Why is the electron's mass shift logarithmic, and where do the 1/2 and the 4/3 come from?

On dimensional grounds I expected the electromagnetic self-energy of an electron to be of order αΛ, where Λ is the ultraviolet cutoff. Instead I find a logarithm, accompanied by the constant 1/2 with a Pauli–Villars photon and by 4/3 in dimensional regularisation. Can both formulas be derived in two independent ways, so that I can see the constants are not artefacts of Feynman parameters? Why is there no term linear in Λ? And how large is the shift if I put Λ at the Planck mass, which I take as 1.22 × 10¹⁹ GeV?

Answer

Both constants follow from a parameter integral for the loop and, independently, from a sum over electron–photon intermediate states. At first order in α, a Pauli–Villars photon of mass Λ gives

δm = (3αm/4π) [ln(Λ²/m²) + 1/2],   (1)

up to terms that vanish as Λ/m → ∞. Dimensional regularisation in n = 4 − 2ε dimensions gives

δm = (3αm/4π) [D + ln(μ²/m²) + 4/3],   D = 1/ε − γ_E + ln 4π,   (2)

up to terms that vanish as ε → 0. Here γ_E is Euler's constant and μ is the mass scale that keeps the coupling dimensionless.

Conventions

Set ħ = c = 1, with metric (+,−,−,−) and α = e²/4π. A prefactor such as α/4π means α/(4π). The theory is QED with one Dirac field of bare mass m₀ and the interaction −e ψ̄ γ·A ψ. In Feynman gauge the free propagators are i/(γ·p − m₀) and −i g_νσ/(k² − λ²), with the Feynman i0 prescription. The physical photon has λ = 0.

Let −iΣ(p) be the amputated diagram in which the electron emits and reabsorbs a photon. Summing repeated insertions as a geometric series gives the propagator i/(γ·p − m₀ − Σ). The pole mass m is the value of γ·p at which this denominator vanishes, so

δm = m − m₀ = Σ evaluated at γ·p = m, p² = m².   (3)

Since Σ is of order α, replacing m₀ by m inside it changes δm at order α², and I make that replacement throughout.

Write Σ_λ for the self-energy with photon mass λ. The Pauli–Villars prescription is to set n = 4 and form Σ₀ − Σ_Λ, subtracting before integrating. The dimensional prescription is to keep λ = 0, replace e by eμ^ε, calculate for 0 < ε < 1/2 and then expand in ε.

Both routes need one piece of Dirac algebra. The anticommutation relations give γ^ν γ_ν = n and γ^ν (γ·k) γ_ν = −(n − 2) γ·k, hence

γ^ν (γ·k + m) γ_ν = n m − (n − 2) γ·k.   (4)

Route 1: Feynman parameters and Wick rotation

The two vertices supply (−ie)² and the two propagators supply i(−i) = 1. With (4), the Feynman rules give

Σ_λ(p) = −i e² μ^(2ε) ∫ dⁿk/(2π)ⁿ [n m − (n − 2) γ·k] / [(k² − m²)((p − k)² − λ²)].   (5)

Combine the denominators with 1/(XY) = ∫₀¹ dx/[(1 − x)X + xY]², taking X for the electron and Y for the photon. After the shift ℓ = k − xp the combined denominator is (ℓ² − M_λ²)², where

M_λ² = (1 − x)m² + xλ² − x(1 − x)p².   (6)

The numerator term linear in ℓ is odd and integrates to zero. For p² < m² and 0 < x < 1 the quantity M_λ² is positive, so the ℓ⁰ contour can be turned onto the imaginary axis without crossing a pole. The rotation supplies a factor i, which cancels the −i in (5), and turns ℓ² into the Euclidean −ℓ_E²:

Σ_λ(p) = e² μ^(2ε) ∫₀¹ dx [n m − (n − 2) x γ·p] ∫ dⁿℓ_E/(2π)ⁿ (ℓ_E² + M_λ²)⁻².   (7)

Pauli–Villars photon. In four dimensions, with y = ℓ_E², the measure becomes y dy/(16π²). The subtracted radial integral is

∫₀^∞ y dy [(y + M₀²)⁻² − (y + M_Λ²)⁻²] = ln(M_Λ²/M₀²),

and therefore

Σ(p) = (α/2π) ∫₀¹ dx (2m − x γ·p) ln(M_Λ²/M₀²).   (8)

On the mass shell M₀² = (1 − x)²m² and M_Λ² = (1 − x)²m² + xΛ². With r = Λ²/m²,

δm = (αm/2π) ∫₀¹ dx (2 − x) ln[1 + rx/(1 − x)²].   (9)

The singularity at x = 1 is logarithmic and integrable, so the mass shift needs no infrared regulator. Now split the logarithm into four terms:

ln r + ln x − 2 ln(1 − x) + ln[1 + (1 − x)²/(rx)].

The first three call for the integrals

∫₀¹ (2 − x) dx = 3/2,
∫₀¹ (2 − x) ln x dx = −7/4,
∫₀¹ (2 − x) ln(1 − x) dx = −5/4.

Calling the contribution of the fourth term R, we have

δm = (αm/2π) [(3/2) ln r − 7/4 + 5/2] + R = (3αm/4π) [ln r + 1/2] + R.

R is positive, and its integrand is at most 2 ln[1 + 1/(rx)]. Since ∫₀¹ ln[1 + 1/(rx)] dx = ln(1 + 1/r) + (1/r) ln(1 + r), and ln(1 + 1/r) < 1/r,

0 < R < (αm/π) [1 + ln(1 + r)]/r.   (10)

Thus R/m vanishes as r → ∞, which proves (1).

Dimensional regularisation. In (7) write (ℓ_E² + M₀²)⁻² = ∫₀^∞ t dt exp[−t(ℓ_E² + M₀²)]. The Gaussian momentum integral gives (4πt)^(−n/2), and the remaining integral over t gives Γ(ε)(M₀²)^(−ε). Hence

Σ(p) = (α/4π) Γ(ε) ∫₀¹ dx [n m − (n − 2) x γ·p] (4πμ²/M₀²)^ε.   (11)

On the mass shell put v = 1 − x, so that M₀² = v²m² and the square bracket is m[2 + (2 − 2ε)v]. For ε < 1/2,

∫₀¹ dv [2 + (2 − 2ε)v] v^(−2ε) = 2/(1 − 2ε) + 1 = (3 − 2ε)/(1 − 2ε).

The mass shift is therefore

δm = (αm/4π) (4πμ²/m²)^ε Γ(ε) (3 − 2ε)/(1 − 2ε).   (12)

Insert Γ(ε) = 1/ε − γ_E + O(ε), expand the power as 1 + ε ln(4πμ²/m²) + O(ε²), and use (3 − 2ε)/(1 − 2ε) = 3[1 + 4ε/3 + O(ε²)]. The term 4ε/3 multiplies the pole 1/ε and leaves the constant 4/3. This proves (2).

Route 2: intermediate states and a dispersion integral

This route integrates over the phase space of on-shell particles. Define the source of the electron field, η = eμ^ε (γ·A) ψ, built from free fields. Second-order perturbation theory gives

−iΣ(p) = −∫ dⁿz exp(ip·z) ⟨0|T η(z) η̄(0)|0⟩.

First consider the product without time ordering, and insert a complete set of states between η and η̄. The states that contribute contain one electron of momentum q and one photon of momentum k. Let P = q + k and s = P², so that s starts at the threshold (m + λ)². The sum over electron spins gives γ·q + m, and the Feynman-gauge sum over photon polarisations gives −g_νσ. By (4), each pair of momenta carries the weight −e²μ^(2ε) [n m − (n − 2) γ·q].

In the rest frame of P the two particles have opposite momenta of size κ and energies E and ω. Solving E + ω = √s gives

κ = K/(2√s),   K² = [s − (m + λ)²][s − (m − λ)²].

Averaging over directions removes the spatial part of q, and so replaces q by wP, with

w = E/√s = (s + m² − λ²)/(2s).   (13)

The invariant phase space Φ is the integral of (2π)ⁿ δⁿ(P − q − k) with the measure dⁿ⁻¹q/[(2π)ⁿ⁻¹ 2E] for the electron and the corresponding one for the photon. The spatial delta function removes one momentum integral. The energy delta function contributes the inverse of d(E + ω)/dκ = κ√s/(Eω). What remains is

Φ(s) = Ω κ^(n−3) / [4 (2π)^(n−2) √s],   Ω = 2π^((n−1)/2)/Γ((n − 1)/2),   (14)

where Ω is the full solid angle in n − 1 space dimensions. The Fourier transform of the unordered product is then −e²μ^(2ε) Φ(s) [n m − (n − 2) w γ·P].

The Källén–Lehmann representation converts this into the time-ordered product, with positron–photon states supplying the opposite time order. Each value of s propagates as a free particle of mass √s: replace γ·P by γ·p, multiply by i/(p² − s + i0), and integrate with ds/2π. Time ordering leaves a term at z = 0 undetermined, which is a polynomial in p. I fix it by the premise that the coefficients of m and of γ·p in the regulated Σ vanish as p² → −∞. With ρ = 8πμ^(2ε)Φ, the result is

Σ_λ(p) = (α/4π) ∫ ds ρ(s) [n m − (n − 2) w γ·p]/(s − p² − i0),   (15)

where the integral runs from (m + λ)² to infinity. The numerator falls as s^(−ε) in the dimensional prescription, and as 1/s after the Pauli–Villars subtraction. In both cases the integral converges and its two coefficients vanish as p² → −∞, so the premise sets the polynomial to zero.

Pauli–Villars photon. For n = 4, equation (14) gives ρ = K/s. On the mass shell the square bracket in (15) is m[3 + (λ² − m²)/s]. Give the two integrals a common upper limit S, to be removed after the subtraction:

δm = (αm/4π) lim (J₀ − J_Λ) as S → ∞,
J_λ = ∫ ds K [3 + (λ² − m²)/s] / [s(s − m²)], from (m + λ)² to S.   (16)

For the physical photon K = s − m², which cancels the denominator that vanishes at threshold. This leaves

J₀ = ∫ (ds/s)(3 − m²/s) = 3 ln(S/m²) − 1 + m²/S.   (17)

For the heavy photon, measure s in units of Λ² and let m/Λ → 0. The limit may be taken under the integral for two reasons. The identity K² = (s − m²)² − Λ²(2s + 2m² − Λ²) keeps K/(s − m²) between 0 and 1 above threshold. At large s the integrand differs from 3/s by a term of order Λ²/s², uniformly for m < Λ. In the limit K = s − Λ², and the substitution u = Λ²/s, with u running from Λ²/S to 1, gives

J_Λ → ∫ (du/u)(1 − u)(3 + u) = 3 ln(S/Λ²) − 5/2 + O(Λ²/S).

The dependence on S cancels in the difference:

J₀ − J_Λ → 3 ln(Λ²/m²) − 1 + 5/2 = 3 [ln(Λ²/m²) + 1/2].

This is (1) again. Equation (17) also locates the logarithm: for m² ≪ s ≪ Λ², each unit interval of ln s adds 3αm/4π to the mass.

The plot below shows δm, in units of αm/4π, against Λ/m for a Pauli–Villars photon of finite mass. The parameter integral (9) and the dispersion integral (16) fall on a single curve, which approaches the straight line (1) from above as the remainder R dies away. The logarithm alone, 3 ln(Λ²/m²), stays 3/2 below that line however large Λ becomes, and this offset is the constant 1/2 in (1).

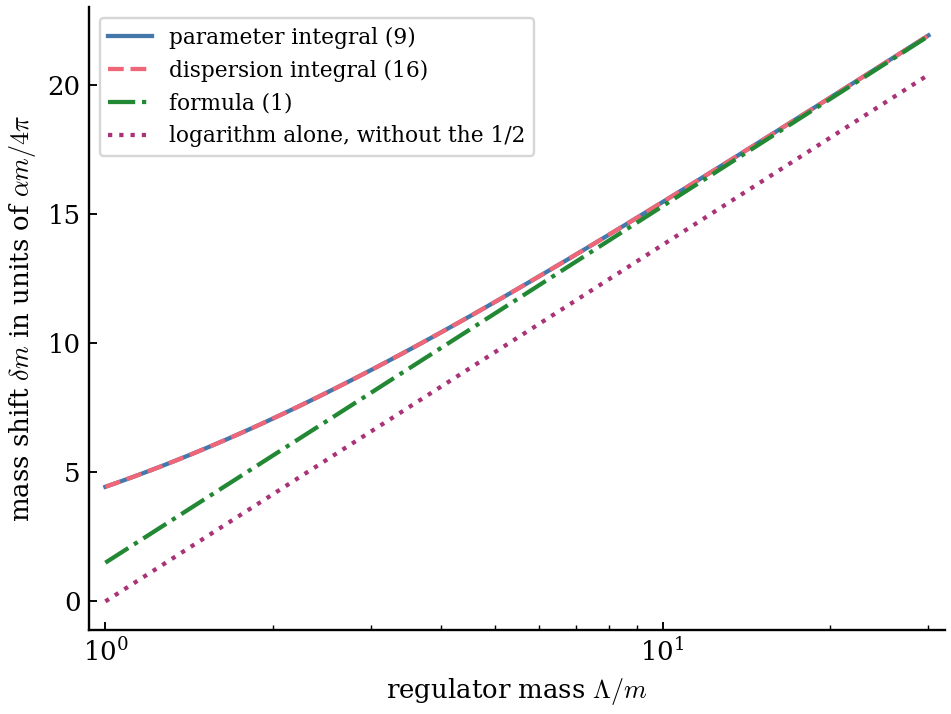

Dimensional regularisation. For λ = 0 we have κ = (s − m²)/(2√s). The duplication formula Γ(1 − ε)Γ(3/2 − ε) = 2^(2ε−1) √π Γ(2 − 2ε) turns (14) into

ρ(s) = (4πμ²)^ε [Γ(1 − ε)/Γ(2 − 2ε)] (s − m²)^(1−2ε) s^(ε−1).

Now put u = m²/s. On the mass shell the square bracket in (15) is m[3 − ε − (1 − ε)u], so

δm = (αm/4π) (4πμ²/m²)^ε [Γ(1 − ε)/Γ(2 − 2ε)] G,
G = ∫₀¹ du u^(ε−1) (1 − u)^(−2ε) [3 − ε − (1 − ε)u].

Convergence at u = 0, the high-energy end, requires ε > 0. Convergence at threshold requires ε < 1/2. In terms of Euler's beta function,

G = (3 − ε) B(ε, 1 − 2ε) − (1 − ε) B(1 + ε, 1 − 2ε).

Since B(1 + ε, 1 − 2ε) = [ε/(1 − ε)] B(ε, 1 − 2ε), this reduces to

G = (3 − 2ε) Γ(ε) Γ(1 − 2ε)/Γ(1 − ε).

Finally Γ(2 − 2ε) = (1 − 2ε)Γ(1 − 2ε), and we recover (12) for the whole range 0 < ε < 1/2. Its expansion is (2).

The routes can also be compared numerically with the regulators in place, in units of αm/4π. For Λ = 3m, the parameter integral (9) gives 8.97012 and the dispersion integral (16) gives 8.97012. For ε = 1/5 and μ = m, formula (12) gives 33.0032, and direct integration of (15) with the phase space (14) gives 33.0032.

Pole mass and running mass

The modified minimal subtraction (MS-bar) mass m̄(μ) is defined by absorbing the term D into the bare mass: m₀ = m̄(μ)[1 − (3α/4π)D]. Adding (2) cancels D and gives, at first order in α,

m = m̄(μ) [1 + (α/π)(1 + (3/4) ln(μ²/m²))].   (18)

The pole mass does not depend on μ, so at this order μ dm̄/dμ = −(3α/2π) m̄.

The constants 1/2 and 4/3 relate the same pole mass to two differently defined mass parameters. Comparing (1) with (18), the Pauli–Villars bare mass equals m̄(μ) when ln(μ²/m²) + 4/3 = ln(Λ²/m²) + 1/2, that is, at

μ = Λ exp(−5/12).   (19)

Why there is no term linear in Λ

In four dimensions make the chiral transformation ψ → γ₅ψ, ψ̄ → −ψ̄γ₅. It preserves the kinetic term and the vector current, to which both the physical and the heavy photon couple, and it reverses the sign of ψ̄ψ. The regulated self-energy therefore obeys

Σ(p; −m) = −γ₅ Σ(p; m) γ₅.

It follows that the part of Σ proportional to the unit matrix is odd in m, while the coefficient of γ·p is even. A term αΛ times the unit matrix, independent of m, is forbidden. The γ·p part acquires its own factor m on the mass shell.

At m = 0 the unit-matrix part is zero, and no mass is generated. The explicit results agree: (1) vanishes as m ln(Λ²/m²) when m → 0 at fixed Λ, and (12) vanishes as m^(1−2ε) at fixed ε < 1/2.

The electron with Λ at the Planck mass

Take m = 0.511 MeV, 1/α = 137.04 and Λ = 1.22 × 10¹⁹ GeV. Then ln(Λ²/m²) = 103.1 and 3α/4π = 0.00174, so (1) gives

δm/m = 0.180,   δm = 0.0922 MeV.

The one-loop shift is less than a fifth of the electron mass, whereas αΛ would be 1.7 × 10²⁰ times that mass. By (10), the term R omitted from (1) is below 4.2 × 10⁻⁴⁶ times m.

The bare mass is m₀ = m − δm = 0.419 MeV. By (19) this is also the first-order value of m̄ at μ = 8.04 × 10¹⁸ GeV. Writing m₀ instead of m in the prefactor of (1) would give m₀ = 0.433 MeV. The two values differ at order α², which a one-loop calculation does not fix.

What each route assumes

Both routes assume first-order perturbation theory in α, Feynman gauge, the definition (3) of the mass and the algebra (4). Both take the regulators as defined above, with Λ/m → ∞ for (1) and ε → 0 for (2). The theory contains one Dirac field and the photon, so the Planck mass enters as the value of the regulator mass, and the numbers are those of this theory without gravity or other fields.

Route 1 assumes that the loop momentum may be shifted, that odd terms may be dropped, and that the parameter and momentum integrals may be interchanged. With the Pauli–Villars photon, the subtracted Euclidean integrand falls at least as fast as the inverse fifth power of the momentum, and absolute convergence justifies these steps. In dimensional regularisation they are part of the definition of the continued integral. The Wick rotation is made for p² < m², and the mass shell is reached as a limit of (8) and (11).

Route 2 uses no Feynman parameter, momentum shift or Wick rotation. It assumes completeness of the free-particle states and the spectral representation, with an indefinite metric for the photon polarisations and an overall negative weight for the heavy photon. For non-integer n it takes (14) as the definition of phase space. It also assumes that (15) needs no added polynomial, and this premise fixes the constants: a constant added to the coefficient of m or of γ·p would change the 1/2 and the 4/3 without changing the spectral weight.

Route 1 confirms that last premise. At p² = −Q², equation (6) gives M₀² = (1 − x)(m² + xQ²) and M_Λ² = M₀² + xΛ². For 0 < x < 1, both ln(M_Λ²/M₀²) in (8) and (M₀²)^(−ε) in (11) decrease monotonically to zero as Q² → ∞. The coefficients of m and of γ·p therefore vanish in that limit, as Route 2 requires.